How does time to breakdown scale with area when the damage varies from die to die?

I am modelling dielectric breakdown between wires in a porous low-k film after uneven plasma damage. Each die follows a Weibull law of slope B, but its hazard is multiplied by a damage factor that is common to the whole die and gamma distributed from die to die, with mean 1 and shape a. I assume a = 3 and B = 0.9. Which dimensionless groups control the failure fraction? What happens when time, area, a and B are small or large, and where are the crossovers? Can I still carry a lifetime from a small test structure to a large die with the factor (area ratio)^(−1/B)?

Answer

Yes: that factor holds for the time to reach any fixed failure fraction. The damage factor changes the shape of the distribution, which is Weibull with slope B at early times and has a survival falling as t^(−aB) at late times.

1. Premises and distribution

Let A be the stressed dielectric area on one die and t the time under stress. The results hold under four premises, and all numbers belong to the model with your assumed a and B.

(i) Voltage and temperature are constant and equal for all areas compared.

(ii) On a die with damage factor Z, breakdown events form a Poisson process whose mean count up to time t is Zx, with x = (A/A₀)(t/t₀)^B. Here A₀ is a reference area, t₀ a reference time and B > 0.

(iii) The die fails at its first event.

(iv) Z is constant over the die and in time. Its density, independent of A, is p(Z) = a^a Z^(a−1) e^(−aZ)/Γ(a), with mean 1 and variance 1/a.

A die survives with probability e^(−Zx). Averaging over Z with the gamma integral gives the surviving fraction

S = ∫ p(Z) e^(−Zx) dZ = a^a/(a + x)^a,

where Z runs from 0 to ∞. The failure fraction is therefore

F = 1 − S = 1 − [1 + (A/A₀)(t/t₀)^B/a]^(−a).   (1)

I will use the abbreviations

u = x/a,   H = −ln S = a ln(1 + u),   y = H/a = ln(1 + u).

H is the cumulative hazard of the population. Without damage variation, Z = 1 and H = x.

2. Dimensional analysis

The quantities t, t₀, A and A₀ carry two independent dimensions, so F can depend on four groups: t/t₀, A/A₀, a and B. Premise (ii) merges three of them into

x = (t/η)^B,   with   η = t₀ (A₀/A)^(1/B).

Curves for all areas and all B thus collapse onto a one-parameter family F(x; a). Inverting (1) gives the time to reach a fraction F:

x(F) = a[(1 − F)^(−1/a) − 1],   t(F) = η x(F)^(1/B).   (2)

Since x(F) does not contain the area, multiplying the area by m multiplies every quantile by the same factor:

t(F; mA)/t(F; A) = m^(−1/B).   (3)

The shape a has cancelled. With your B, a tenfold area shortens every quantile by a factor of 12.9.

3. Early times

For x < a the logarithm in H can be expanded:

H = x − x²/(2a) + x³/(3a²) − …,

F = x − (1 + 1/a) x²/2 + ….   (4)

The first term is fixed by the mean of Z. The spread enters at second order, through the mean square ⟨Z²⟩ = 1 + 1/a. Comparing the two terms shows that F ≈ x requires x ≪ 2a/(a + 1), which is 1.50 here.

A Weibull plot shows W = ln H against ln t. At early times

W = B ln(t/η) − x/(2a) + O(x²),

a straight line of slope B with a downward correction. Since dx/d ln t = Bx, the local slope at any time is

β = dW/d ln t = B u/[(1 + u) ln(1 + u)] = B (1 − e^(−y))/y.   (5)

For small u this gives β/B = 1 − u/2 + 5u²/12 − …. The function (1 − e^(−y))/y is the average of e^(−yw) over 0 ≤ w ≤ 1, so it falls steadily with y, and the Weibull plot is concave.

At the median, y = (ln 2)/a and the slope is β₅₀ = 0.804. Choose a relative tolerance ε = 0.05. The slope stays above (1 − ε)B until F = 0.267.

4. Late times

For x > a, factor out the large term and expand in a/x:

S = (a/x)^a (1 + a/x)^(−a) = (a/x)^a [1 − a²/x + a³(a + 1)/(2x²) − …].   (6)

The leading term is

S ≈ a^a (A₀/A)^a (t/t₀)^(−aB).

The tail exponent for your setting is aB = 2.7. By (5), the Weibull slope meanwhile tends to zero as B/ln u.

The power law comes from selection. Among the survivors, Z has a density proportional to p(Z) e^(−Zx), which is a gamma density with shape a and mean 1/(1 + u). Strongly damaged dies leave the population first, and the failure rate per survivor is

λ = dH/dt = (Bx/t)/(1 + u) = (aB/t) u/(1 + u).

It starts as Bx/t, proportional to the area and to t^(B−1). It ends as (aB/t)(1 − 1/u + …), whose leading term contains neither A nor t₀.

Its logarithmic derivative is d ln λ/d ln t = B/(1 + u) − 1. For B > 1 the rate therefore peaks at u = B − 1. For B ≤ 1, as in your case, it falls at all times.

5. Three crossovers in time

Three different comparisons give three scales of x.

First, compare S with the Weibull survival e^(−x). From the series for H, ln(S/e^(−x)) = x²/(2a) − …, and this leading term reaches 1 at x₁ = √(2a).

Second, the local decay exponent −d ln S/d ln t = aB u/(1 + u) reaches half its final value at x₂ = a. At this knee the mean damage factor of the survivors is 1/2, and F = 1 − 2^(−a).

Third, the first correction in (6) is as large as the leading term at x₃ = a².

For a > 2 the order is x₁ < x₂ < x₃. Your parameters give:

Median: x = 0.780, t/η = 0.759, F = 1/2, β = 0.804
x₁: x = 2.45, t/η = 2.71, F = 0.833, β = 0.678
x₂: x = 3, t/η = 3.39, F = 0.875, β = 0.649
x₃: x = 9, t/η = 11.5, F = 0.984, β = 0.487

The tolerance ε locates the ends of the transition. The ratio S/e^(−x) rises steadily and reaches 1 + ε at x = 0.574, where F = 0.409. The ratio of S to the pure power law is (1 + a/x)^(−a), which rises towards 1 and reaches 1 − ε at

x = a/[(1 − ε)^(−1/a) − 1] = 174.

There t/η = 309 and S = 4.87 × 10⁻⁶. A sample needs about 2.1 × 10⁵ dies for one expected survivor to reach the range where the power law holds to that tolerance.

6. Large and small a

The plain Weibull law with the same η and B reaches a given F at x = H. Equation (2) can be written x(F) = H(e^y − 1)/y, so the ratio of the clustered quantile to the Weibull quantile is

R = [(e^y − 1)/y]^(1/B),   y = −ln(1 − F)/a.   (7)

Because e^y − 1 > y, R exceeds 1. At a fixed mean hazard, spreading the damage unevenly between dies delays every quantile. The two limits of (7) are

large a (y ≪ 1):   ln R = (y/2 + y²/24 + …)/B,

small a (y ≫ 1):   ln R = (y − ln y − e^(−y) − …)/B.

The Weibull law returns as a → ∞, with a relative correction H/(2aB) to the lifetime. For small a the quantile grows exponentially in 1/a. Correspondingly, at fixed x the hazard H = a ln(x/a) + a²/x + … tends to zero with a.

The crossover y = 1 lies at a = −ln(1 − F), so whether a counts as large depends on the quantile. For the median the dividing value is ln 2, and your a is on the large side. Equation (7) gives R = 1.140 there, and the first term of the large-a series gives 1.137.

7. Large and small B

For given Z, the value of Zx at failure is an exponential random variable ξ of mean 1, whose distribution does not depend on Z. The failure time is thus t = η (ξ/Z)^(1/B). With s = k/B, two gamma integrals give the moments

⟨t^k⟩ = η^k Γ(1 + s) a^s Γ(a − s)/Γ(a).   (8)

For positive k, the integral over Z converges at Z = 0 when k < aB and diverges otherwise. The mean is infinite for B ≤ 1/a, and the second moment for B ≤ 2/a.

Your aB lies between 2 and 3, so the mean and variance are finite while the third moment is infinite. The mean lifetime is 1.71 η, against 1.05 η for the plain Weibull law.

Differentiating the logarithm of (8) twice with respect to k at k = 0 gives the variance of ln t:

σ² = [π²/6 + ψ′(a)]/B².

Here ψ′(a) = Σ 1/(a + n)², summed over n = 0, 1, 2, …, is the trigamma function. The term π²/6 = ψ′(1) comes from ξ, and ψ′(a) comes from the damage. They are equal at a = 1, and the damage term is the larger for a < 1. In your setting σ = 1.59, and damage supplies 19.4 % of the variance.

For large B, equation (2) becomes t(F)/η = 1 + [ln x(F)]/B + …, so the distribution narrows to a step at η. The area factor (3) becomes 1 − (ln m)/B + …, valid for B ≫ |ln m|.

For small B, σ grows as 1/B, and the ratio of a later quantile to an earlier one grows exponentially in 1/B. The crossover σ = 1 lies at B = √[π²/6 + ψ′(a)] = 1.43, which puts your B on the broad side.

8. Area and extrapolation

At fixed time x is proportional to A, so (4) and (6) are also the small-area and large-area expansions. F starts proportional to A, S ends proportional to A^(−a), and the knee lies at A = a A₀ (t₀/t)^B.

Take a test structure of area A₀, a die of area mA₀ with m = 1000, and a target F = 0.001. Equation (2) gives

t(F) = 2.16 × 10⁻⁷ t₀.

Two shortcuts can be compared with this result.

The first raises the survival of the test structure to the power m. This treats the die as m patches with independent damage factors. With x evaluated for the whole die, it gives

S(A₀)^m = [1 + x/(ma)]^(−ma),

which is (1) with a replaced by ma. At fixed x, ∂H/∂a = ln(1 + u) − u/(1 + u) is positive, so for m > 1 the shortcut overestimates the failure fraction. The excess in H begins as (1 − 1/m)x²/(2a). The lifetime comes out short by 0.019 % at the target and by 12 % at the median.

The second shortcut replaces the Weibull plot of the test structure by its tangent at the median time t₅₀, and then multiplies the hazard by m. With H evaluated at the target, it predicts

t = t₅₀ [H/(m ln 2)]^(1/β₅₀) = 4.09 × 10⁻⁸ t₀.

A tangent lies above a concave curve, so both steps overestimate the hazard. This lifetime is too short by a factor of 5.3. The exponent in the area law (3) is set by the early slope B, and the tangent substitutes the smaller β₅₀.

The time t/t₀ runs along the horizontal axis of the Weibull plot, which shows H for the test structure and for the die, with both shortcuts, at a = 3, B = 0.9 and m = 1000. The two exact curves start with slope B and bend over, but they have the same shape and are shifted in time by the factor m^(−1/B) at every level of H. The independent patches follow the die at early times and miss its bend, while the tangent overestimates the hazard throughout and reaches the target too early by a factor of 5.3.

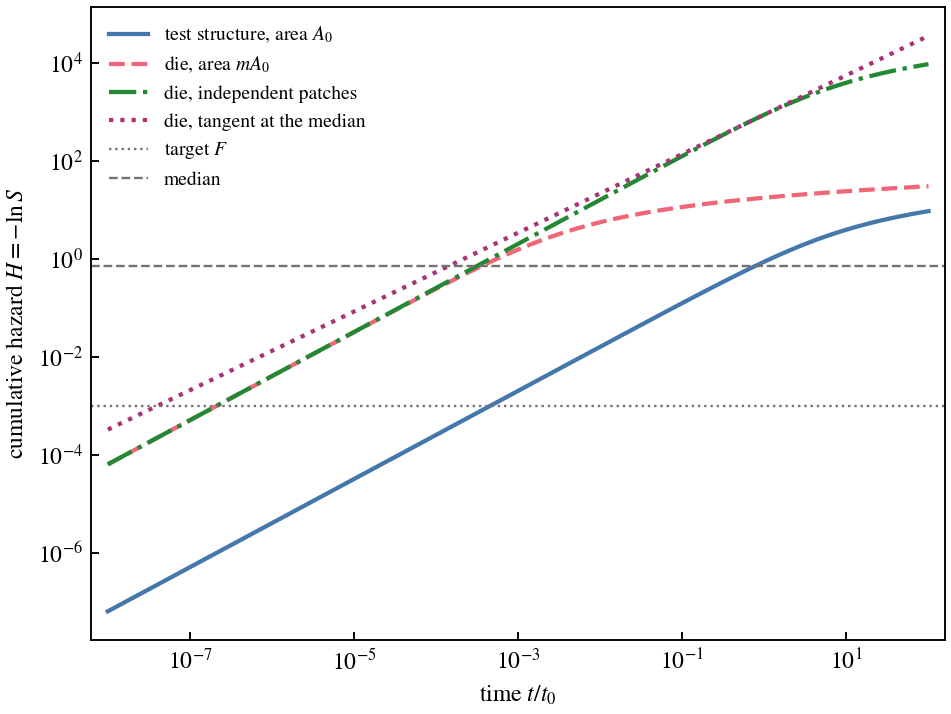

Both parameters can instead be recovered from quantiles. By (3), the medians at two areas give

B = ln m / ln[t₅₀(A₀)/t₅₀(mA₀)].

By (2), the time t₇₅ at F = 3/4 and the median at the same area obey

(t₇₅/t₅₀)^B = (4^(1/a) − 1)/(2^(1/a) − 1) = 2^(1/a) + 1,

so that a = ln 2 / ln[(t₇₅/t₅₀)^B − 1]. For your setting t₇₅/t₅₀ = 2.47 at every area, against 2.16 for a plain Weibull law of the same B.